# Decay of the permeation current after charging stops

**Student:** A Pd–Ag membrane separates two electrolytes in a Devanathan–Stachurski cell. Hydrogen enters at one face and is oxidised at the other. I stop the charging and the exit current decays. What must I assume before that decay gives me a diffusion coefficient?

**Lecturer:** Five premises.

1. The membrane is a plane sheet, $0<x<L$, with the entry face at $x=0$ and the exit face at $x=L$. The concentration $C(x,t)$ counts moles of hydrogen atoms per volume and varies along $x$ alone.
2. The flux is $J=-D\,\partial C/\partial x$, positive towards the exit, with constant $D$. No atoms are trapped or created inside.
3. The exit face is held at $C(L,t)=0$.
4. Each atom reaching the exit gives one electron. The symbol $i$ means this part of the current density, so $i(t)=F\,J(L,t)$.
5. Before $t=0$ the entry face was held at $C_0$ and the profile had become stationary.

Conservation of atoms, $\partial C/\partial t=-\partial J/\partial x$, then gives

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2}.$$

In the stationary state the left side vanishes, so the profile is a straight line through the two boundary values:

$$C_s(x)=C_0\left(1-\frac{x}{L}\right),\qquad J_{ss}=\frac{DC_0}{L}.$$

This line is the initial profile of the decay.

**Student:** "Stopping the charging" is not a boundary condition. I could step the entry potential so that hydrogen is removed there, or I could just cut the current.

**Lecturer:** These are two different problems, and I idealise each by one condition for $t>0$:

- **Emptied entry:** $C(0,t)=0$. Atoms may leave through the entry face.
- **Sealed entry:** $J(0,t)=0$. No atom crosses the entry face, either as an ion or as gas.

## Emptied entry

**Student:** Start with the first one. Why should the solution be a sum of decaying exponentials?

**Lecturer:** Insert a product $X(x)T(t)$ into the diffusion equation and divide by $DXT$:

$$\frac{T'}{DT}=\frac{X''}{X}=-\lambda .$$

One side depends on $t$ and the other on $x$, so $\lambda$ is a constant. Multiply $X''=-\lambda X$ by $X$ and integrate by parts. The boundary term $XX'$ vanishes at both faces, which leaves

$$\lambda\int_0^L X^2\,dx=\int_0^L X'^2\,dx .$$

The right side is positive, because a constant $X$ that vanishes at a face is zero everywhere. Hence $\lambda=k^2>0$ and $T=e^{-k^2Dt}$. The condition $X(0)=0$ selects $\sin kx$, and $X(L)=0$ requires $k=n\pi/L$ with $n=1,2,\dots$

With the dimensionless time $\tau=Dt/L^2$ the sum is

$$C(x,t)=\sum_{n=1}^{\infty}b_n\sin\frac{n\pi x}{L}\;e^{-n^2\pi^2\tau}.$$

**Student:** The initial profile equals $C_0$ at $x=0$, while every sine is zero there. How can the sum match it?

**Lecturer:** It matches in the mean-square sense. The sines form a complete orthogonal set on the interval, so the integral of the squared difference tends to zero as $t\to0$. Orthogonality gives the coefficients, and one integration by parts evaluates them:

$$b_n=\frac{2}{L}\int_0^L C_0\left(1-\frac{x}{L}\right)\sin\frac{n\pi x}{L}\,dx=\frac{2C_0}{L}\cdot\frac{L}{n\pi}=\frac{2C_0}{n\pi}.$$

The boundary term at $x=0$ supplies $L/(n\pi)$. The remaining integral of the cosine is proportional to $\sin n\pi=0$.

**Student:** Could another solution satisfy the same conditions?

**Lecturer:** Let $u$ be the difference of two solutions. It vanishes at both faces and its mean square tends to zero as $t\to0$. Multiplying the diffusion equation by $2u$ and integrating by parts gives

$$\frac{d}{dt}\int_0^L u^2\,dx=-2D\int_0^L\left(\frac{\partial u}{\partial x}\right)^2dx\le 0 .$$

A non-negative quantity that starts from zero and cannot grow stays zero, so $u=0$.

Now take the exit flux. For any $t\ge t_1>0$ the exponentials make the differentiated series converge uniformly, so I may differentiate term by term. With $\cos n\pi=(-1)^n$,

$$J(L,t)=-D\sum_{n=1}^{\infty}\frac{2C_0}{n\pi}\,\frac{n\pi}{L}\,(-1)^n e^{-n^2\pi^2\tau},$$

$$\boxed{\;\frac{J_{\rm emptied}}{J_{ss}}=2\sum_{n=1}^{\infty}(-1)^{n+1}e^{-n^2\pi^2\tau}\;}$$

## The first moments

**Student:** At $t=0$ your series reads $2(1-1+1-\dots)$, which has no sum. My exit current starts at its stationary value. Does yours?

**Lecturer:** It does, as a limit $t\to0$. Write the series over all integers:

$$1-\frac{J_{\rm emptied}}{J_{ss}}=\sum_{n=-\infty}^{\infty}(-1)^n e^{-n^2\pi^2\tau}.$$

The Gaussian $e^{-\pi^2\tau z^2}$ has the Fourier transform

$$\int_{-\infty}^{\infty}e^{-\pi^2\tau z^2}e^{-2\pi i\xi z}\,dz=\frac{e^{-\xi^2/\tau}}{\sqrt{\pi\tau}} .$$

The factor $(-1)^n=e^{i\pi n}$ shifts $\xi$ by one half. Poisson's summation formula, which holds for Gaussians, therefore gives

$$1-\frac{J_{\rm emptied}}{J_{ss}}=\frac{2}{\sqrt{\pi\tau}}\sum_{j=0}^{\infty}e^{-(2j+1)^2/(4\tau)} .$$

Since $(2j+1)^2\ge1+4j$, the sum on the right is at most $e^{-1/(4\tau)}/(1-e^{-1/\tau})$. This bound goes to zero faster than $\sqrt\tau$, so the right side vanishes as $\tau\to0$ and the exit flux starts at $J_{ss}$.

## Relation to the build-up

**Student:** The formula I know describes the rise: $1+2\sum(-1)^n e^{-n^2\pi^2\tau}$. Must I derive that separately?

**Lecturer:** No, because the equation is linear. Let the rise begin with an empty membrane whose entry face is held at $C_0$ from $t=0$. Add its concentration to that of the emptied-entry decay. The sum starts as $0+C_s$, has the entry value $C_0+0$ and has the exit value zero. These are the conditions of the stationary state, so by uniqueness the sum is $C_s$ at all times. The fluxes add likewise:

$$\frac{J_{\rm rise}}{J_{ss}}=1-\frac{J_{\rm emptied}}{J_{ss}}=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2\tau}.$$

## The charge and the time lag

**Student:** I would rather integrate the whole decay than fit a series. What does the area give?

**Lecturer:** Integrate from $t_1>0$ to infinity, term by term:

$$\int_{t_1}^{\infty}J_{\rm emptied}\,dt=\frac{2J_{ss}L^2}{\pi^2D}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2Dt_1/L^2}.$$

The terms are bounded by $1/n^2$, whose sum converges, so I may let $t_1\to0$ inside the sum. Subtracting twice the even terms from $\sum 1/n^2=\pi^2/6$ gives

$$\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}=\frac{\pi^2}{6}-\frac{\pi^2}{12}=\frac{\pi^2}{12}.$$

Therefore

$$\int_0^\infty J_{\rm emptied}\,dt=J_{ss}\,\theta_1,\qquad \theta_1=\frac{L^2}{6D}.$$

**Student:** The membrane held $C_0L/2$ per area, the area of a triangle. Your integral is $J_{ss}L^2/(6D)=C_0L/6$. Where is the rest?

**Lecturer:** It left through the entry face. A route without any series confirms the exit share. Multiply the diffusion equation by $x$ and integrate by parts:

$$\frac{d}{dt}\int_0^L xC\,dx=D\left[x\frac{\partial C}{\partial x}\right]_0^L-D\big[C\big]_0^L=-L\,J(L,t),$$

because $C$ vanishes at both faces. Integrate over all times. The membrane ends up empty, so

$$L\int_0^\infty J(L,t)\,dt=\int_0^L xC_0\left(1-\frac{x}{L}\right)dx=\frac{C_0L^2}{6}.$$

The exit receives $C_0L/6$, one third of the stock. The other two thirds, $C_0L/3$, go back through the entry.

**Student:** Why is $L^2/(6D)$ called a time lag, if it came from a decay?

**Lecturer:** Integrate the rise from $0$ to $t$:

$$\int_0^tJ_{\rm rise}\,dt'=J_{ss}t-\int_0^tJ_{\rm emptied}\,dt'\;\longrightarrow\;J_{ss}\,(t-\theta_1)\quad\text{for large }t.$$

The amount that has permeated approaches a straight line which cuts the time axis at $\theta_1$. That intercept is the lag.

**Student:** So at $t=\theta_1$ I can also read a fixed fraction of the current?

**Lecturer:** Yes. At $\tau=1/6$ the series gives $J_{\rm emptied}/J_{ss}=$ 0.383, and the rise has reached 0.617. Both fractions are independent of $D$, $L$ and $C_0$.

## Sealed entry

**Student:** Now suppose I just cut the current and nothing escapes at the entry. Does the same formula apply?

**Lecturer:** The modes change. The condition at $x=0$ is now $\partial C/\partial x=0$. The product $XX'$ still vanishes at both faces, so $\lambda=k^2>0$ as before. The functions are $\cos kx$, and $\cos kL=0$ requires

$$k_m=\frac{(2m+1)\pi}{2L},\qquad m=0,1,2,\dots$$

These cosines are also complete and orthogonal on the interval, with $\int_0^L\cos^2k_mx\,dx=L/2$. The coefficients follow by parts:

$$a_m=\frac{2C_0}{L}\int_0^L\left(1-\frac{x}{L}\right)\cos k_mx\,dx=\frac{2C_0}{L}\cdot\frac{1-\cos k_mL}{k_m^2L}=\frac{2C_0}{k_m^2L^2}.$$

At the exit $-\partial(\cos k_mx)/\partial x=k_m\sin k_mL=(-1)^mk_m$, so

$$\frac{J_{\rm sealed}}{J_{ss}}=\sum_{m=0}^{\infty}\frac{2(-1)^m}{k_mL}\,e^{-k_m^2Dt},$$

$$\boxed{\;\frac{J_{\rm sealed}}{J_{ss}}=\frac{4}{\pi}\sum_{m=0}^{\infty}\frac{(-1)^m}{2m+1}\,e^{-(2m+1)^2\pi^2\tau/4}\;}$$

**Student:** Does this one start at $J_{ss}$ without Poisson's formula?

**Lecturer:** Yes. The series $\sum(-1)^m/(2m+1)$ converges to $\pi/4$, and the exponentials are bounded and decrease with $m$. By Abel's test the convergence is uniform for $t\ge0$, so the limit $t\to0$ is $(4/\pi)(\pi/4)=1$.

The area is simpler than before. Nothing crosses the entry, so the whole stock leaves through the exit:

$$\int_0^\infty J_{\rm sealed}\,dt=\frac{C_0L}{2}=J_{ss}\,\theta_2,\qquad \theta_2=\frac{L^2}{2D}=3\,\theta_1 .$$

**Student:** Is there a matching rise for this decay?

**Lecturer:** It is the rise at constant entry flux. Start with an empty membrane and impose the entry flux $J_{ss}$ from $t=0$. Adding the sealed decay gives an entry flux $J_{ss}+0$, a zero exit concentration and the initial profile $C_s$. The sum is again the stationary state. Hence this rise is $1-J_{\rm sealed}/J_{ss}$, and its lag is $L^2/(2D)$. At $t=\theta_2$ it has reached 0.629 of the stationary flux.

## Telling the two cases apart

**Student:** My record does not say which condition held. If I know neither $D$ nor the boundary condition, am I stuck?

**Lecturer:** The late decay separates them. As $t\to\infty$ the first term of each series dominates, because every later term decays faster:

$$\ln\frac{J_{\rm emptied}}{J_{ss}}\to\ln2-\frac{\pi^2Dt}{L^2},\qquad \ln\frac{J_{\rm sealed}}{J_{ss}}\to\ln\frac4\pi-\frac{\pi^2Dt}{4L^2}.$$

Extend the late straight line back to $t=0$. It meets the axis at $J/J_{ss}=2$ for an emptied entry and at $4/\pi=$ 1.27 for a sealed one. Neither intercept contains $D$. Once the intercept has identified the case, the slope gives $D$.

Which part of the record may you extend back to $t=0$? The plot shows both decays on a logarithmic scale against $\tau=Dt/L^2$, together with the first term of each series; in this form the curves hold for any $D$, $L$ and $C_0$. Both decays start at 1, below their straight lines, and only the later part, where curve and line coincide, leads back to the intercepts 2 and $4/\pi$.

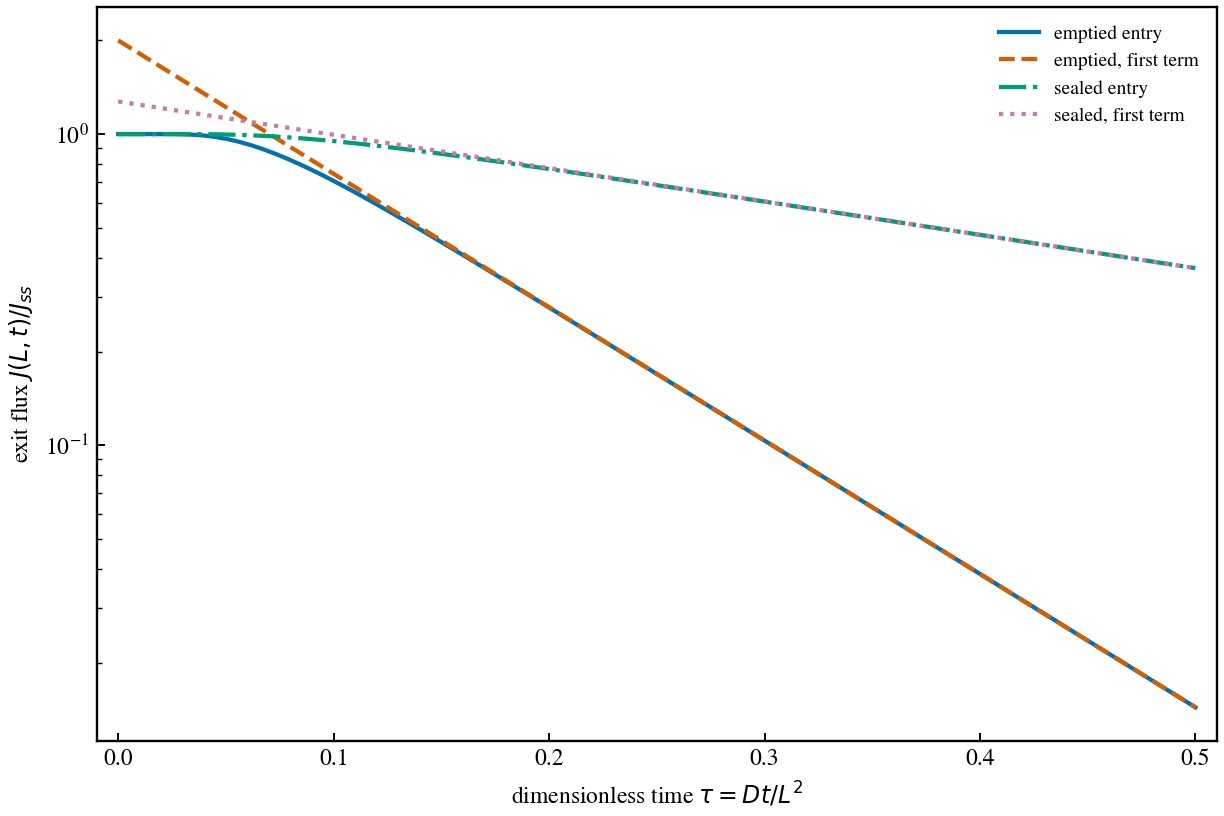

**Student:** And if I skip the intercept and use the slope formula of the emptied case regardless?

**Lecturer:** For a sealed entry the slope is $-\pi^2D/(4L^2)$. Your formula would then return $D/4$. The area method would return $D/3$, since $L^2/(6\theta_2)=D/3$. The two results disagree, which exposes the wrong boundary condition.

## Numerical illustration

**Student:** Put numbers on the Pd–Ag membrane.

**Lecturer:** Let the thickness be $L=$ 0.10 mm and the stationary exit current density $i_{ss}=$ 0.10 mA/cm². For the diffusion coefficient I use an assumed model parameter, $D=$ 2 × 10⁻⁷ cm²/s. The results therefore belong to this model membrane.

The entry concentration before the stop follows from $i_{ss}=FDC_0/L$:

$$C_0=\frac{i_{ss}L}{FD},$$

which is 51.8 mol/m³. The two decays then give:

| Quantity | Emptied entry | Sealed entry |
|---|---|---|
| Area divided by $i_{ss}$, in s | 83.3 | 250 |
| Charge collected at the exit, in mC/cm² | 8.33 | 25.0 |
| Current density at $t=\theta_1$, in mA/cm² | 0.0383 | 0.0833 |
| Time constant of the late exponential, in s | 50.7 | 203 |

**Student:** So if my decay has the sealed area but I insert it into $D=L^2/(6\theta)$?

**Lecturer:** You obtain 6.67 × 10⁻⁸ cm²/s, one third of the value put into the model. With $D=L^2/(2\theta)$ the same area returns 2.00 × 10⁻⁷ cm²/s, the value we started from.